# Logistic step response of the logarithmic pixel

## Circuit and conventions

I want the load current of a logarithmic pixel after its photocurrent jumps from $I_0$ to $I_1$ at $t=0$, with the pixel settled beforehand. Both currents are positive and include the dark current.

The photodiode node has voltage $V$ against the grounded bulk and total capacitance $C$. The photodiode draws $I_{ph}$ out of the node. An n-channel load transistor, with its source at the node and its gate and drain at fixed potentials, feeds the current $I$ into it. Charge conservation reads

$$C\,\frac{dV}{dt}=I-I_{ph}. \tag{1}$$

I take the load to be in weak inversion and saturation, and to follow its terminal voltages without delay. Its current is then

$$I=I_B\,e^{-V/U_T},\qquad U_T=\frac{kT}{q}, \tag{2}$$

where the constant $I_B$ contains the fixed gate voltage. The signal is on the source and the bulk is fixed, so the exponent carries $U_T$ without a slope factor. I abbreviate $q_0=CU_T$, which is a charge.

All currents are finite, so $V$ cannot jump. By (2) the load current is continuous too, and it starts from $I(0)=I_0$. The claim is

$$\boxed{I(t)=\frac{I_1}{1+\left(\dfrac{I_1}{I_0}-1\right)e^{-I_1t/(CU_T)}}} \tag{3}$$

## Route 1: a differential equation for the current

I differentiate (2) and insert (1) with $I_{ph}=I_1$:

$$\frac{dI}{dt}=-\frac{I}{U_T}\frac{dV}{dt}=\frac{I\,(I_1-I)}{q_0}. \tag{4}$$

This is the logistic equation. If $I_0=I_1$, the current stays at $I_1$, as (3) says. Otherwise $I=0$ and $I=I_1$ are constant solutions. The right side of (4) is smooth, so solutions are unique and $I(t)$ cannot reach either constant in finite time. Hence $I$ stays positive and $I_1-I$ keeps its initial sign.

I can therefore separate the variables, using

$$\frac{1}{I(I_1-I)}=\frac{1}{I_1}\left(\frac1I+\frac{1}{I_1-I}\right).$$

Integration from $0$ to $t$ gives

$$\ln\frac{I\,(I_1-I_0)}{I_0\,(I_1-I)}=\frac{I_1t}{q_0}.$$

The argument of the logarithm is positive for both step directions. I exponentiate and invert the fraction:

$$\frac{I_1-I}{I}=\frac{I_1-I_0}{I_0}\,e^{-I_1t/q_0}.$$

The left side is $I_1/I-1$. Adding 1 and solving for $I$ yields (3).

## Route 2: a charge ledger

Here I count charge and leave the photocurrent waveform open until the end. Let

$$Q(t)=\int_0^t I\,dt',\qquad P(t)=\int_0^t I_{ph}\,dt'$$

be the charges that the load has delivered and the photodiode has removed. The capacitor stores the difference:

$$C\,[V(t)-V(0)]=Q(t)-P(t).$$

I put this voltage into the load law (2), normalised to its value at $t=0$:

$$\frac{dQ}{dt}=I_0\,e^{(P-Q)/q_0}. \tag{5}$$

Multiplication by $e^{Q/q_0}/q_0$ turns the left side into a total derivative:

$$\frac{d}{dt}e^{Q/q_0}=\frac{I_0}{q_0}\,e^{P/q_0}.$$

With $Q(0)=0$ this integrates to

$$e^{Q(t)/q_0}=1+\frac{I_0}{q_0}\int_0^t e^{P(t')/q_0}\,dt'.$$

Inserting it into (5) gives the current for an arbitrary integrable photocurrent:

$$I(t)=\frac{I_0\,e^{P(t)/q_0}}{1+\dfrac{I_0}{q_0}\displaystyle\int_0^t e^{P(t')/q_0}\,dt'}. \tag{6}$$

For the step, $P=I_1t$, and the integral is $(q_0/I_1)(e^{I_1t/q_0}-1)$. Thus

$$I(t)=\frac{I_0\,e^{I_1t/q_0}}{1+\dfrac{I_0}{I_1}\left(e^{I_1t/q_0}-1\right)}.$$

Multiplying numerator and denominator by $(I_1/I_0)\,e^{-I_1t/q_0}$ gives (3) again.

For a step to zero current, $P=0$ and (6) becomes

$$I(t)=\frac{I_0}{1+I_0t/q_0}.$$

This decay is hyperbolic and has no exponential time constant.

## Which direction is slower?

I compare a step up from $I_a$ to $I_b$ with the reverse step, where $r=I_b/I_a>1$. Let $y$ be the remaining distance of the node voltage from its final value, in units of $U_T$. Both steps start at $y=\ln r$. From (1) and (2),

$$\left.-\frac{dy}{dt}\right|_{up}=\frac{I_b}{q_0}\left(1-e^{-y}\right),\qquad \left.-\frac{dy}{dt}\right|_{down}=\frac{I_a}{q_0}\left(e^{y}-1\right).$$

The ratio of the first speed to the second is $r\,e^{-y}$. It is 1 at the start, where both steps slew the node with the same net current $I_b-I_a$, and it grows towards $r$ as $y$ falls. So the step down takes longer to reach any given voltage tolerance smaller than the swing.

For a tolerance $\varepsilon$, with $\eta=\varepsilon/U_T<\ln r$, integration over $y$ from $\eta$ to $\ln r$ gives

$$t_{up}=\frac{q_0}{I_b}\ln\frac{r-1}{e^{\eta}-1},\qquad t_{down}=\frac{q_0}{I_a}\ln\frac{1-1/r}{1-e^{-\eta}}.$$

Since the speed ratio lies between 1 and $r\,e^{-\eta}$ on this interval, so does $t_{down}/t_{up}$.

The order reverses if I ask when the load current crosses the midpoint $(I_a+I_b)/2$. Equation (3) gives

$$t_{up}^{mid}=\frac{q_0}{I_b}\ln(1+r),\qquad t_{down}^{mid}=\frac{q_0}{I_b}\,r\ln\left(1+\frac1r\right).$$

The two logarithmic factors agree at $r=1$. The slope of the first minus that of the second is $2/(1+r)-\ln(1+1/r)$. For $r>1$ it is positive, because $\ln(1+1/r)<1/r<2/(1+r)$. The downward step therefore crosses the current midpoint first, although its voltage settles last.

## A laser spot crossing the pixel

I take $C=$ 50 fF and $T=$ 300 K. The model assumes a photocurrent of 1 nA under the spot and 10 pA without it, both within weak inversion. I also assume a pixel width of 10 µm and a scan speed of 0.2 m/s. The spot is treated as a point, so the photocurrent switches abruptly at the pixel edges.

The spot stays on the pixel for 50 µs. At the end of this dwell, (3) leaves the load current below $I_b$ by a relative amount smaller than $(r-1)e^{-I_bt/q_0}=$ 1.6 × 10⁻¹⁵. I therefore start the downward step from $I_b$.

Equation (3) is plotted for both steps, each against the time since its own step and with the photocurrent constant afterwards, for $C=$ 50 fF, $T=$ 300 K, $I_a=$ 10 pA and $I_b=$ 1 nA. The downward step crosses the current midpoint first but reaches its final value last. By (2), equal vertical distances on the logarithmic current axis are equal voltage differences, so the long tail after the spot leaves is also the slow settling of the node voltage.

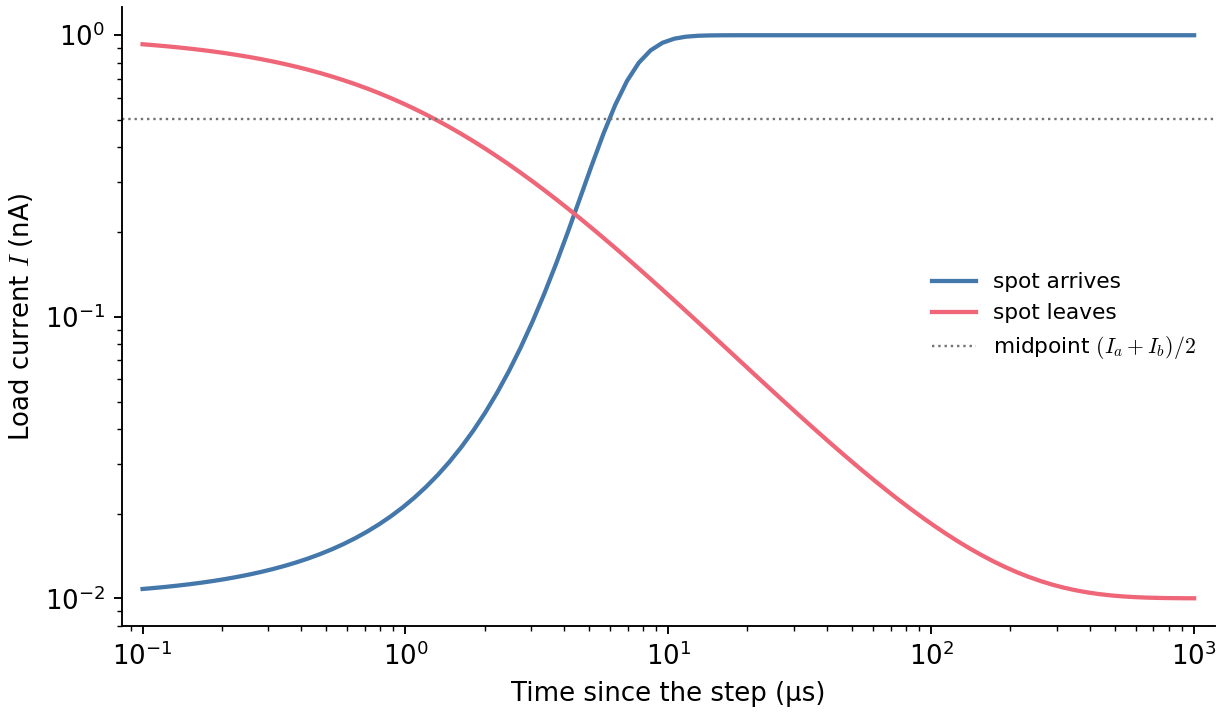

| Quantity | Spot arrives | Spot leaves |
|---|---:|---:|
| Final time constant $q_0/I_1$ (µs) | 1.29 | 129 |
| Current midpoint (µs) | 5.97 | 1.29 |
| Voltage within 1 mV (µs) | 10.1 | 422 |

The voltage swing is $U_T\ln r=$ 119 mV. To the chosen tolerance, the pixel takes 41.7 times as long to recover as to respond. During that recovery the spot travels 84.3 µm, or 8.43 pixel widths. A row of such pixels would thus carry a voltage trail of this length behind the spot.

The ledger also gives the charge behind the swing. When the spot arrives, the photodiode removes $q_0\ln r$ more than the load delivers, which is 3.72 × 10⁴ elementary charges. Integrating $I_1-I$ from (3) over all times gives the same charge.

## What each route assumes

Both routes use these premises:

- $C$ and $T$ are constant, and the gate, drain and bulk potentials are fixed.
- The load obeys (2) throughout the transient, without delay.
- The load and the photodiode carry all the current at the node, and $I_{ph}$ does not depend on $V$.
- The pixel is settled at $I_0>0$ before the step.

**Route 1** also needs a constant photocurrent $I_1>0$ after the step. Its separation requires $I_1\neq I_0$, so I treated equality on its own, and it relies on uniqueness to fix the sign of $I_1-I$.

**Route 2** needs an integrable photocurrent and no division by $I_1-I$. The constant value $I_1$ enters after (6) has been obtained. For a spot of finite size, I can put the photocurrent profile of its edge into $P(t)$ and keep (6) unchanged.